# Two barriers from one NiSi₂/Si/NiSi₂ supercell

A silicon slab between two different silicide interfaces has two Schottky barriers and a sloping potential. The barriers are the end values of the sloping band edge, not its mean.

## Cell and conventions

The cell is stacked along [111], with $z$ pointing from interface A at $z=0$ to interface B at $z=L$. At a type A interface the silicide has the orientation of the silicon; at type B it is rotated by 180° about the interface normal. Periodic repetition therefore needs a twin boundary inside the silicide. Away from the twin boundary and the interfaces, both silicide grains are taken to be the same field-free bulk metal, with one Fermi level $E_F$.

The premises for the silicon are:

- It is undoped, and its mobile charge is set to zero.
- Interface charge is confined to layers outside the range of the readings below.
- The gap $E_g$ is the same throughout the slab.
- The dipole of each interface, referred to its plane, does not change with the field.

The elementary charge is $e>0$. With $E_v(z)$ the valence band edge, define

$$p(z)=E_F-E_v(z).$$

The hole barriers $\phi_{pA}$ and $\phi_{pB}$ are the values of $p$ extrapolated from the slab interior to $z=0$ and $z=L$.

The model cell has $L$ = 5 nm and these made-up readings:

| $z$ (nm) | $p$ (eV) |
|---|---|
| 1.0 | 0.420 |
| 2.0 | 0.390 |
| 3.0 | 0.360 |
| 4.0 | 0.330 |

Each reading comes from the electron potential energy, averaged over the plane and then over one lattice period $a$ along $z$. Adding the bulk offset $D$ between band edge and averaged potential energy $\bar U$ gives $E_v(z)=\bar U(z)+D$.

## ❌ Wrong attempt: one mean for two interfaces

**This section is wrong. Do not use its barriers.**

1. Average $\bar U(z)$ over the whole silicon slab to get one number, $\langle\bar U\rangle$.
2. Add the bulk offset to get one band edge, $\langle E_v\rangle=\langle\bar U\rangle+D$.
3. Subtract it from the Fermi level and assign the result to both interfaces:

$$\phi_{pA}=\phi_{pB}=E_F-\langle E_v\rangle .$$

The four readings are equally spaced and centred on mid-slab, so for a straight line their mean is the slab mean. The wrong answer is 0.375 eV at A and 0.375 eV at B.

## The symptom

Two equal barriers put the two ends of the band edge at the same energy. With no charge in between, the band edge would then be flat. The readings instead fall by 90 meV from the first to the last.

Two other checks miss the mistake:

- **Gap sum.** Electron barriers computed as $\phi_n=E_g-\phi_p$ add up to the gap with the wrong $\phi_p$ as well, by construction.
- **Thicker slab.** For fixed end values, the mean of a straight line does not depend on $L$. A thicker slab reproduces the same wrong number.

## The faulty line

The fault is the assignment in step 3. The slab mean is a correct mean, but it is the value of $p$ at mid-slab, and neither interface is there.

Averaging over one lattice period is a different operation. Write the planar average of the potential energy as $c+st+w(t)$, where $w$ has period $a$ and zero mean. Then

$$\frac1a\int_{z-a/2}^{z+a/2}\left[c+st+w(t)\right]dt=c+sz .$$

The atomic oscillation is gone and the slope remains. The second average, over the whole slab, removes the slope and with it the difference between the interfaces.

## Mended derivation

**Step 1: the profile is a straight line.** Without macroscopic charge in the slab interior, Poisson's equation gives $d^2V/dz^2=0$ for the averaged electrostatic potential $V$. Since $E_v=-eV+\text{const}$, the function $p(z)$ is linear there.

**Step 2: the end values fix the line.** Both barriers are measured from the same $E_F$, so

$$p(z)=\phi_{pA}+(\phi_{pB}-\phi_{pA})\frac zL .$$

**Step 3: the slope gives the field.** The field component along $z$ is

$$F_z=-\frac{dV}{dz}=\frac1e\frac{dE_v}{dz}=-\frac1e\frac{dp}{dz}=\frac{\phi_{pA}-\phi_{pB}}{eL}.$$

Its magnitude is $F=|\phi_{pA}-\phi_{pB}|/(eL)$. A larger hole barrier at A means a field pointing from A to B.

**Step 4: extrapolate.** With the slope $s_p$ from the first and last readings, $(z_1,p_1)$ and $(z_4,p_4)$,

$$s_p=\frac{p_4-p_1}{z_4-z_1},\qquad \phi_{pA}=p_1-s_pz_1,\qquad \phi_{pB}=p_1+s_p(L-z_1).$$

The two middle readings lie on this line, which confirms that the readings are linear. The slope is −30 meV/nm and the field is 0.0300 V/nm, directed from A to B.

The electron barriers follow from $\phi_n=E_g-\phi_p$ with the silicon gap 1.12 eV at 300 K (compiled value, Wing 2021).

| Model cell | A | B |
|---|---|---|
| Hole barrier (eV) | 0.450 | 0.300 |
| Electron barrier (eV) | 0.670 | 0.820 |
| Wrong hole barrier (eV) | 0.375 | 0.375 |
| Wrong minus right, holes (meV) | −75 | 75 |

Both hole barriers lie between zero and the gap, so $E_F$ stays inside the gap along the whole extrapolated line.

The sloping line crosses the slab mean only at mid-slab, 2.5 nm from either interface. Plotted is $p(z)$ for the model cell with $L$ = 5 nm, extrapolated through the four readings to both interface planes, together with the mean used in the wrong attempt. At $z=0$ the line ends above the mean and at $z=L$ below it, by the same amount.

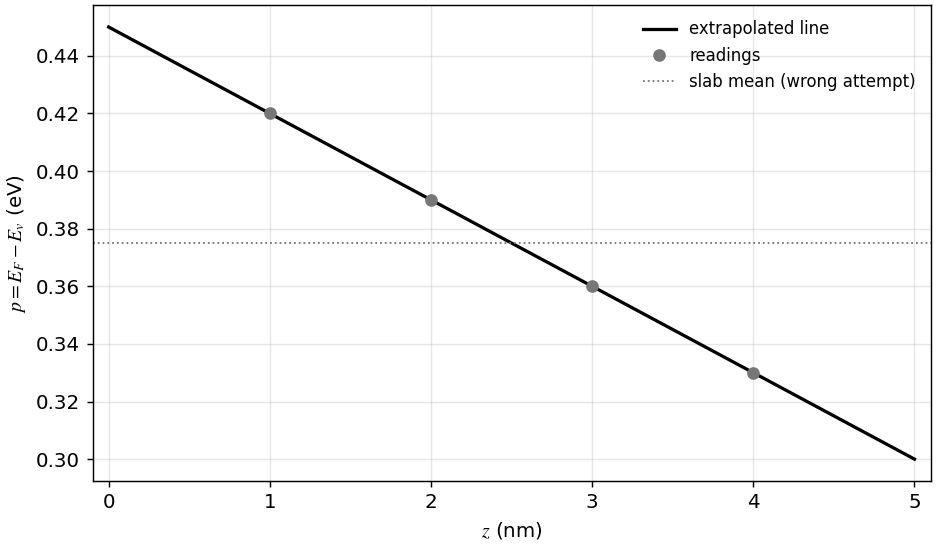

## Size of the error

The mean of the line is

$$\langle p\rangle=\frac1L\int_0^L p(z)\,dz=\frac{\phi_{pA}+\phi_{pB}}2,$$

so the errors of the wrong attempt are

$$\langle p\rangle-\phi_{pA}=\frac{\phi_{pB}-\phi_{pA}}2,\qquad \langle p\rangle-\phi_{pB}=\frac{\phi_{pA}-\phi_{pB}}2 .$$

They are equal and opposite, and they do not shrink with $L$.

A misplaced interface plane behaves differently. Reading the line at $z=\delta$ instead of $z=0$ changes the barrier at A by $(\phi_{pB}-\phi_{pA})\delta/L$, which falls as $1/L$. For an assumed misplacement of 0.1 nm, the magnitude is 3 meV, against 75 meV from the slip.

**Effect on contact resistivity.** Take a p-type contact at each interface with the same barrier as in the cell, and let thermionic emission carry the current, without tunnelling or image-force lowering:

$$J=A^*T^2e^{-\phi_p/k_BT}\left(e^{eV_b/k_BT}-1\right),$$

where $V_b$ is the forward bias and $A^*$ the Richardson constant. The zero-bias contact resistivity is

$$\rho_c=\left(\frac{dJ}{dV_b}\right)^{-1}_{V_b=0}=\frac{k_B}{eA^*T}\,e^{\phi_p/k_BT}.$$

At 300 K the mean barrier makes $\rho_c$ too small at A by a factor of 18.2 and too large at B by the same factor. With equal $A^*$, the right barriers give a ratio $\rho_{cA}/\rho_{cB}$ of 331; the wrong attempt gives 1.

## Procedure for your own cell

1. Average the potential over one lattice period, not over the slab.
2. Fit a line to the slab interior and check that the readings follow it.
3. Extrapolate to both interface planes and report two barriers, together with $L$ and the plane positions.